Read disturb voltage of a six-transistor SRAM cell with an underdriven wordline

1. Cell, premises and conventions

I want the voltage to which the low storage node of a six-transistor SRAM cell rises during a read when the wordline is driven to less than the supply voltage. The cell consists of two cross-coupled inverters, each with an n-channel pull-down to ground and a p-channel pull-up to the supply VDD. The output of each inverter is a storage node and drives the gates of the other inverter. An n-channel access transistor connects each storage node to its own bitline, and both access gates lie on the wordline. I call the node that stores the low level L and the other node H. All node voltages are measured from ground.

My premises are the following.

(a) Every transistor obeys the square law. For an n-channel device I take the channel terminal at the lower potential as the source, write u = VGS − Vt for the gate overdrive, and use the drain current

I = 0 for u ≤ 0 (off),
I = β(u·VDS − VDS²/2) for u > 0 and VDS ≤ u (linear),
I = βu²/2 for u > 0 and VDS ≥ u (saturated).   (1)

A p-channel device obeys the same law with source-gate and source-drain voltages, its source being the terminal at the higher potential. No current flows into gates or bodies.

(b) All six thresholds have the same magnitude Vt > 0, independent of the terminal voltages, so there is no body effect. The gain factors are constants: βa for the access transistors, βd for the pull-downs and βp for the pull-ups.

(c) Both bitlines and the cell supply are held at VDD throughout the read.

(d) Before time t = 0 the wordline is at ground, L is at ground and H is at VDD. At t = 0 the wordline steps to VWL and stays there, with Vt < VWL ≤ VDD.

(e) Each storage node has a constant capacitance C to ground, and there is no capacitive coupling between nodes.

(f) The steady voltage of L is below Vt. In section 4 I turn this premise into an inequality between the parameters.

I write v for the instantaneous voltage of L and V for its steady value, the read disturb voltage. The abbreviations are

A = VDD − Vt,   W = VWL − Vt,   r = βd/βa,   δ = VDD − VWL = A − W.

Here r is the cell ratio and δ is the underdrive. Premise (d) says that 0 < W ≤ A, or equivalently 0 ≤ δ < A.

2. Which transistors conduct

I work with the trial state in which H is at VDD and v is non-negative and below both W and Vt. Section 5 shows that the cell stays in this state for the whole read.

On the high side, the pull-down has its gate at v < Vt and is off. The access transistor has both channel terminals at VDD and carries no current. The pull-up has a gate overdrive VDD − v − Vt = A − v > 0, so it is on, but its source-drain voltage is zero and it carries no current either. The net current into H vanishes, and H stays at VDD.

On the low side, the pull-up has its gate and its source at VDD and is off. Two transistors remain.

The access transistor has its drain on the bitline and its source on L. Its overdrive is VWL − v − Vt = W − v > 0 and its drain-source voltage is VDD − v. The second exceeds the first by VDD − W = Vt + δ > 0, so the device is saturated and delivers to L the current

Ia = (βa/2)(W − v)².   (2)

The pull-down has its gate on H and its source at ground. Its overdrive is A and its drain-source voltage is v < W ≤ A, so it is in the linear region and removes from L the current

Id = βd(Av − v²/2) = (βd/2)v(2·A − v).   (3)

The wordline voltage enters (2) through W and is absent from (3), because the gate of the pull-down is fed from the cell supply.

3. Current balance and choice of root

Subtracting (3) from (2) and using βd = rβa, I get the net current into L as Ia − Id = (βa/2)f(v), where

f(v) = (W − v)² − rv(2·A − v)
= (1 + r)v² − 2(W + rA)v + W².   (4)

In the steady state no current charges the node, so f(V) = 0. The two roots of this quadratic are (W + rA ± S)/(1 + r), with

S = √[(W + rA)² − (1 + r)W²].   (5)

To see that S is real I expand the radicand and use 2·AW − W² = A² − δ²:

S² = r(rA² + 2·AW − W²) = r[(1 + r)A² − δ²].   (6)

This is positive because δ < A.

To choose between the roots I evaluate f at the ends of the interval in which the access transistor conducts:

f(0) = W² > 0,   f(W) = −rW(2·A − W) < 0.

The graph of f is a parabola that opens upward, so one root lies between 0 and W and the other lies above W. At the upper root, which I call V₊, the access transistor would be off and (2) would not apply. The steady voltage is therefore the lower root:

V = [W + rA − √((W + rA)² − (1 + r)W²)]/(1 + r).   (7)

It satisfies 0 < V < W, which agrees with the operating regions used in (2) and (3). The gain factors enter through their ratio r, and βp does not appear.

At full wordline voltage W = A and δ = 0. Then (6) gives S₀ = A√[r(1 + r)], the term W + rA becomes (1 + r)A, and (7) reduces to

V₀ = A − S₀/(1 + r) = A[1 − √(r/(1 + r))].   (8)

From here on the subscript 0 marks values at full wordline voltage. For later use I also rearrange (7) as S = W + rA − (1 + r)V, that is,

S = (W − V) + r(A − V).   (9)

4. The condition that keeps the opposite pull-down off

Premise (f) requires V < Vt, and there are two cases. If W ≤ Vt, the requirement follows from V < W. If W > Vt, the point v = Vt lies between 0 and W, where f is positive below V and negative above it. The requirement is then the same as f(Vt) < 0, or

(W − Vt)² < rVt(2·A − Vt).

Both W − Vt and 2·A − Vt are positive in this case, so I can take the square root. Restoring the terminal voltages gives

VWL < 2·Vt + √[rVt(2·VDD − 3·Vt)].   (10)

Result (7) thus holds under premises (a) to (e) if either VWL ≤ 2·Vt or inequality (10) is satisfied.

5. The node rises to V without overshoot

I still have to show that the cell reaches the root (7) from its initial state. By premise (e) the charge balance of L is C dv/dt = (βa/2)f(v). In terms of the two roots this reads

C dv/dt = (βa/2)(1 + r)(V − v)(V₊ − v).   (11)

I separate the variables with the partial fractions

1/[(V − v)(V₊ − v)] = [1/(V − v) − 1/(V₊ − v)]/(V₊ − V)

and use V₊ − V = 2·S/(1 + r). Integrating from v = 0 at t = 0 gives

t = τ ln[V(V₊ − v)/(V₊(V − v))],   τ = C/(βa·S).   (12)

With E = exp(−t/τ), the solution for v is

v(t) = V·V₊(1 − E)/(V₊ − V·E).   (13)

The distance that remains is V − v = V·E(V₊ − V)/(V₊ − V·E). It is positive at every finite time and tends to zero, and by (11) the slope dv/dt is positive while v < V. So v climbs monotonically from 0 toward V and stays below both W and Vt. This confirms the trial state of section 2 for the whole read, and it makes V the least upper bound of the voltage on L.

The steady state is also stable against small displacements of both nodes. I put L at V + ε and H at VDD − η. The transistors that were off stay off for small ε and η. The high-side pull-up conducts with conductance βp(A − V), and the overdrive of the low-side pull-down drops by η. From (4) and (9), the slope of f at V is −2·S. To first order,

C dε/dt = −βa·S·ε + βd·V·η,
C dη/dt = −βp(A − V)η.

The system is triangular, so its eigenvalues are the diagonal coefficients −1/τ and −βp(A − V)/C. Both are negative, and the displacements decay.

6. What the underdrive changes

For the comparisons in this section I take premise (f) to hold at full wordline voltage too. I differentiate f(V) = 0 implicitly at fixed A. The partial derivatives at the root are ∂f/∂v = −2·S, ∂f/∂W = 2(W − V) and ∂f/∂r = −V(2·A − V), so

∂V/∂W = (W − V)/S,   ∂V/∂r = −V(2·A − V)/(2·S).   (14)

The first derivative is positive and the second is negative: lowering the wordline and raising the cell ratio both lower the disturb voltage. Since A − V ≥ W − V, equation (9) gives S ≥ (1 + r)(W − V). Hence ∂V/∂W ≤ 1/(1 + r), with equality at full wordline voltage.

For a finite underdrive I substitute W + rA = (1 + r)A − δ in (7), which gives V = A − (δ + S)/(1 + r). I subtract this from (8) and use S₀² − S² = rδ², which follows from (6):

V₀ − V = δ/(1 + r) − rδ²/[(1 + r)(S₀ + S)].   (15)

The reduction is therefore smaller than the linear estimate δ/(1 + r) by the second term.

The steady read current I, drawn from the bitline on the low side, is the common value of (2) and (3) at v = V:

I = (βa/2)(W − V)² = (βd/2)V(2·A − V).   (16)

For one and the same cell with and without underdrive, the second form gives

I/I₀ = (V/V₀)·(2·A − V)/(2·A − V₀).   (17)

For δ > 0 we have V < V₀, so the last factor exceeds 1. The product V(2·A − V) increases with V for V < A, so I < I₀. Together these give V/V₀ < I/I₀ < 1: the underdrive lowers the read current, but by a smaller fraction than it lowers the disturb voltage.

Finally I ask which cell ratio r′ would give the same V at full wordline voltage. Its balance is (A − V)² = r′V(2·A − V), while that of the underdriven cell is (W − V)² = rV(2·A − V). Dividing one by the other gives

r′ = r[(A − V)/(W − V)]².   (18)

If r′ is reached by lowering βa at fixed βd, the second form of (16) shows that the read current equals that of the underdriven cell.

7. Numerical illustration

I take a planar cell with r = 1.5 at VDD = 1.2 V and an underdrive of 10 percent of VDD, so that δ = 0.12 V and VWL = 1.08 V. I assume the model parameters Vt = 0.4 V, βa = 200 µA/V² and C = 0.5 fF. The results below belong to this square-law model cell.

The overdrives are A = 0.800 V and W = 0.680 V. Since W > Vt, I check (10). Its right-hand side is 1.65 V, which is above VDD, so premise (f) holds both with and without underdrive.

At full wordline voltage, (8) gives V₀ = 180.3 mV and (16) gives I₀ = 38.4 µA.

With underdrive, W + rA = 1.880 V and S = 1.5422 V, so (7) gives

V = 135.1 mV.

The time constant in (12) is τ = 1.62 ps, and L reaches the fraction 0.9 of V after 3.58 ps. The distance from L to the threshold of the opposite pull-down, Vt − V, grows from 219.7 mV to 264.9 mV.

The reduction V₀ − V is 45.2 mV. In (15) it is made up of the linear term, 48.0 mV, less the second term, 2.8 mV. By (18), the same disturb voltage at full wordline voltage would take a cell ratio r′ = 2.23.

The read current with underdrive is I = 29.7 µA. In this cell the underdrive of 10 percent thus lowers the read disturb voltage by 25.1 percent and the read current by 22.7 percent.

The read disturb voltage V from (7) is plotted against the underdrive for the cell ratios r = 1, 1.5 and 3, at VDD = 1.2 V and Vt = 0.4 V, with the underdrive of 10 percent marked. Both a deeper underdrive and a larger cell ratio lower V, and the underdrive removes the most voltage from the cell with the smallest ratio. For r = 1.5 I also show the linear estimate V₀ − δ/(1 + r), which is tangent to the full result at δ = 0 and falls increasingly below it, by the second term of (15), as the underdrive grows.

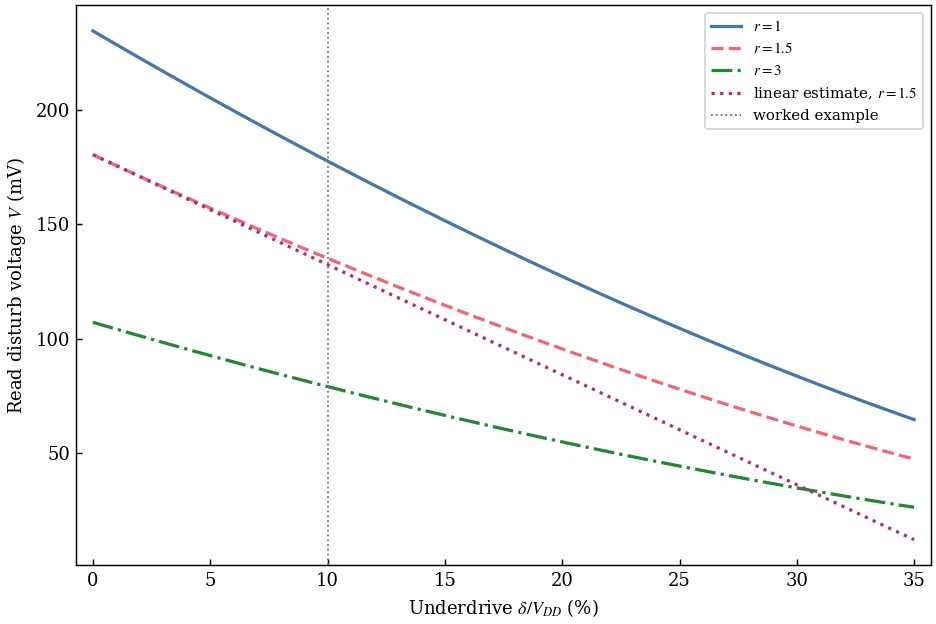

